Dear colleague,

The time τ in which collisions bring the vibrational energy of a gas to equilibrium follows from one Fourier integral and one thermal average. Here are the steps as seven problems, the last of which gives you τ for a model of pure N₂ from 300 to 2000 K.

I take a dilute ideal gas of number density n, with independent binary collisions and Maxwellian translation at a fixed temperature T; k_B is Boltzmann's constant. The molecule we follow is a homonuclear harmonic oscillator with bond stretch x, reduced mass m, angular frequency ω and levels j = 0, 1, 2, … Its partner is structureless. The pair has reduced mass μ, moves classically along its separation r, and repels with

V = C exp[−(r − γx)/L], γ = ½|cos χ|.

Here C is a positive constant and L is the range. The angle χ between the bond and the line of centres is frozen during a collision, and γx is the displacement of the nearer atom towards the partner. I keep the first order in γx/L.

Problem 1. The force pulse

Find the force on the bond in a collision with approach speed v, computing the path at x = 0.

Solution. Energy conservation reads ½μ(dr/dt)² + C exp(−r/L) = ½μv². With t = 0 at the turning point r₀, where C exp(−r₀/L) = ½μv², it is solved by

r(t) = r₀ + 2L ln cosh(vt/2L).

Indeed dr/dt = v tanh(vt/2L), the repulsion is ½μv² sech²(vt/2L), and tanh² + sech² = 1. The force F = −∂V/∂x is therefore

F(t) = −(γμv²/2L) sech²(vt/2L). (1)

The constant C has dropped out, and the pulse lasts a time of order L/v.

Problem 2. The forced oscillator

Find the probability of the transition j → j − 1 to first order in the perturbation −xF(t), and its form for slow collisions.

Solution. The operator x connects neighbouring levels, with |⟨j − 1|x|j⟩|² = jħ/(2mω). First-order perturbation theory gives

P(j → j − 1) = j P₁₀, P₁₀ = |∫ F(t) exp(iωt) dt|²/(2mħω),

with the integral over all times. On the same path P(j → j + 1) = (j + 1)P₁₀. Both require a probability much smaller than 1.

Put s = vt/2L and q = 2ωL/v. We need J = ∫ sech²s exp(iqs) ds along the real axis. Shifting the contour by iπ multiplies the integrand by exp(−πq) and crosses a double pole at s = iπ/2 with residue −iq exp(−πq/2). Hence [1 − exp(−πq)]J = 2πq exp(−πq/2), or J = πq/sinh(πq/2). With (1),

P₁₀ = 2π²γ²μ²ωL²/[mħ sinh²(πωL/v)]. (2)

For random orientations the mean of γ² is 1/12. For slow collisions, πωL/v ≫ 1, the orientation average of (2) becomes

P₁₀(v) = A exp(−2πωL/v), A = 2π²μ²ωL²/(3mħ). (3)

Problem 3. The Landau–Teller law

Let collisions begin on a sphere r = d, and treat the layer inside it as flat, so that v is the radial speed on arrival. Find the rate constant k₁₀ for 1 → 0.

Solution. Partners cross the sphere around a given molecule at the rate nπd²ū, where ū = √(8k_BT/(πμ)). Since we follow the vibration of that one molecule, identical partners bring no factor ½. Thus

k₁₀ = πd²ū⟨P₁₀⟩. (4)

The brackets denote the average over the flux, whose weight v exp(−μv²/(2k_BT)) dv normalises to exp(−z) dz with z = μv²/(2k_BT). Define

Θ = π²μω²L²/(2k_B), y = (Θ/T)^(1/3).

Then 2πωL/v = 2y^(3/2)/√z, and

⟨P₁₀⟩ = A ∫ exp[−φ(z)] dz, φ(z) = z + 2y^(3/2)/√z,

with z from 0 to ∞. The derivative φ′ = 1 − (y/z)^(3/2) vanishes at z = y, where φ = 3y and φ″ = 3/(2y). For y ≫ 1 the saddle-point method replaces the peak by a Gaussian of variance 2y/3, so that

⟨P₁₀⟩ ≈ A √(4πy/3) exp(−3y). (5)

This is the Landau–Teller law: the leading term of ln⟨P₁₀⟩ is −3(Θ/T)^(1/3). The collisions at the peak have radial energy y k_BT and πωL/v = y. The condition y ≫ 1 therefore also makes them slow in the sense of (3), and first-order theory requires their probability A exp(−2y) to be small.

Problem 4. The SSH corrections

Add the two Schwartz–Slawsky–Herzfeld (SSH) corrections as premises. First, the quantum ħω is exchanged with translation, and v in (3) is the arithmetic mean of the speeds before and after, so that a collision and its reverse have equal probabilities. Second, the attraction is a step of depth ε at r = d, outside the repulsion, which adds ε to the radial energy and exerts no force on the bond. Find ⟨P₁₀⟩ and the ratio k₀₁/k₁₀.

Solution. Write b = ħω/(k_BT) and η = ε/(k_BT). In units of k_BT, let w be the mean of the initial and final radial kinetic energies inside the step. In a de-excitation these energies are w − b/2 and w + b/2, and the energy of arrival outside is z = w − b/2 − η ≥ 0. The weight exp(−z) then gives

⟨P₁₀⟩ = A exp(b/2 + η) ∫ exp[−w − g(w)] dw,
g(w) = 4y^(3/2)/[√(w − b/2) + √(w + b/2)], (6)

with w from b/2 + η to ∞.

For excitation the energy of arrival is z = w + b/2 − η. It must be at least b for the pair to separate again, which gives the same lower limit for w. The integral is unchanged and the factor in front becomes exp(−b/2 + η). Hence

k₀₁ = k₁₀ exp(−b), (7)

which is detailed balance.

For a closed form, expand in b/w:

g(w) = (2y^(3/2)/√w)[1 + b²/(32w²) + …].

The first term restores the integrand of Problem 3, and the second adds b²/(16y) to g at the peak w = y. If y ≫ 1, b²/(16y) ≪ 1, and the lower limit lies several Gaussian widths below the peak, the integral takes its former value:

⟨P₁₀⟩ ≈ A √(4πy/3) exp[−3(π²μω²L²/(2k_BT))^(1/3) + ħω/(2k_BT) + ε/(k_BT)]. (8)

Both corrections raise the de-excitation rate above that of (5).

Problem 5. The relaxation equation

Find how the mean vibrational energy per molecule, E = ħω⟨j⟩, counted from the ground level, approaches equilibrium.

Solution. All steps of the ladder have the same spacing and hence the same thermal average. By Problem 2,

k(j → j − 1) = j k₁₀, k(j → j + 1) = (j + 1)k₀₁.

A molecule in level j loses a quantum at the rate n j k₁₀ and gains one at the rate n(j + 1)k₀₁. Averaging over any set of populations gives

d⟨j⟩/dt = −n k₁₀⟨j⟩ + n k₀₁(⟨j⟩ + 1).

Insert (7) and multiply by ħω:

dE/dt = (E_eq − E)/τ, E_eq = ħω/[exp(b) − 1],
1/τ = n k₁₀[1 − exp(−ħω/(k_BT))]. (9)

At fixed T the difference E − E_eq decays as exp(−t/τ), however you populate the levels for which first-order theory holds. If you also let two molecules exchange a quantum, their summed vibrational energy is unchanged, so (9) gains no term.

Problem 6. The slope of a Landau–Teller plot

At pressure p = n k_BT, find the slope S of ln(pτ) against T^(−1/3) that follows from (8).

Solution. We have ū ∝ T^(1/2) and √y ∝ T^(−1/6). Equations (4), (8) and (9) then give

pτ ∝ T^(2/3) exp(3y − b/2 − η)/[1 − exp(−b)].

In the variable T^(−1/3), y is linear, b and η are cubic, and T^(2/3) is the inverse square. Differentiation of the logarithm yields

S/S₀ = 1 − [2/3 + b/2 + η + b/(exp(b) − 1)]/y, (10)

where S₀ = 3Θ^(1/3) is the slope of the Landau–Teller exponent alone. Every term in the square brackets is positive, so S is smaller than S₀.

Problem 7. N₂–N₂ relaxation

Take atoms of mass 14 amu, so that m = 7.0 amu and μ = 14 amu. Assume a vibrational wavenumber ω/(2πc) = 2400 cm⁻¹, with c the speed of light, and assume L = 0.025 nm, d = 0.4 nm and ε/k_B = 100 K. The results belong to this model of nitrogen. Find k₁₀ and τ at 1 atm from 300 to 2000 K, test the closed form, and find what the slope would tell you about L.

Solution. The parameters give ħω/k_B = 3450 K, Θ = 1.06 × 10⁶ K and A = 820. The table follows from (8), (4) and (9). Its last column is the ratio Q of (6), integrated numerically, to the closed form (8). To pass to the results of (6), multiply ⟨P₁₀⟩ and k₁₀ by Q and divide τ by Q.

T (K) | y | ⟨P₁₀⟩ | k₁₀ (cm³/s) | τ (s) | Q
300 | 15.2 | 4.05 × 10⁻¹⁴ | 1.37 × 10⁻²³ | 2980 | 0.573
500 | 12.9 | 4.18 × 10⁻¹² | 1.83 × 10⁻²¹ | 37.3 | 0.790
1000 | 10.2 | 1.71 × 10⁻⁹ | 1.05 × 10⁻¹⁸ | 0.133 | 0.936
2000 | 8.10 | 3.37 × 10⁻⁷ | 2.94 × 10⁻¹⁶ | 0.00113 | 0.991

Across the range τ falls by a factor of 2.6 × 10⁶. At 300 K the energy exchange contributes a factor exp(b/2) = 316 to (8), and the attraction a factor exp(η) = 1.40. At 2000 K these factors are 2.37 and 1.05. The factor 1 − exp(−b) in (9) is 0.822 at that temperature.

The expansion parameter γx/L, taken at γ = ½ and the zero-point amplitude x = √(ħ/(2mω)), is 0.063. The probability at the peak, A exp(−2y), is largest at 2000 K, where it is 7.6 × 10⁻⁵. Both are small, as the premises require.

The parameter b²/(16y) is 0.023 at 2000 K but 0.54 at 300 K. At the cold end the term dropped from (8) thus supplies a factor exp[−b²/(16y)] = 0.58, which accounts for most of the departure of Q from 1. The integral (6) gives τ = 5200 s there.

By (10), S/S₀ is 0.56 at 300 K and 0.76 at 2000 K, so the plot is curved. The chord between the first and last tabulated times has the slope 0.69 S₀. Since S₀ ∝ L^(2/3), equating that chord with S₀ would give you a range of 0.014 nm, shorter than the 0.025 nm from which the times were computed.

The difference between S and S₀ shows in the Landau–Teller plot of τ at 1 atm and L = 0.025 nm, which runs from 2000 K on the left to 300 K on the right. The times from (8) bend ever further below the straight line of slope S₀ drawn through their value at 2000 K. Those from the integral (6) stay close to them by comparison, and are longer by a factor of 1.7 at the cold end.

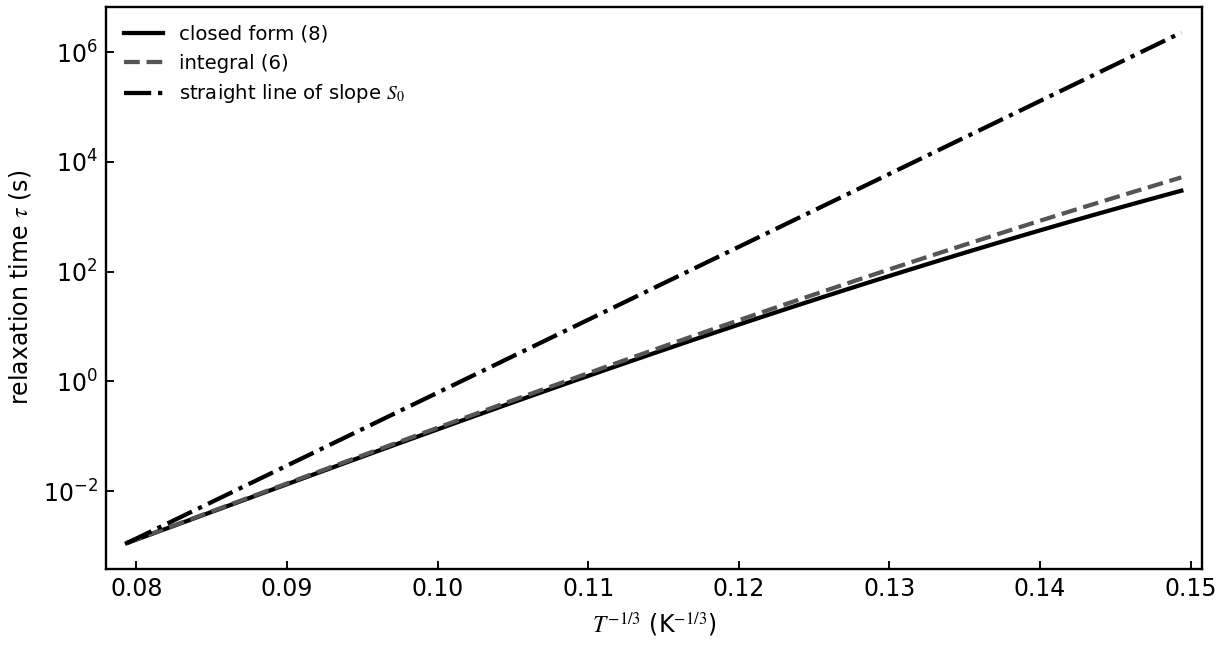

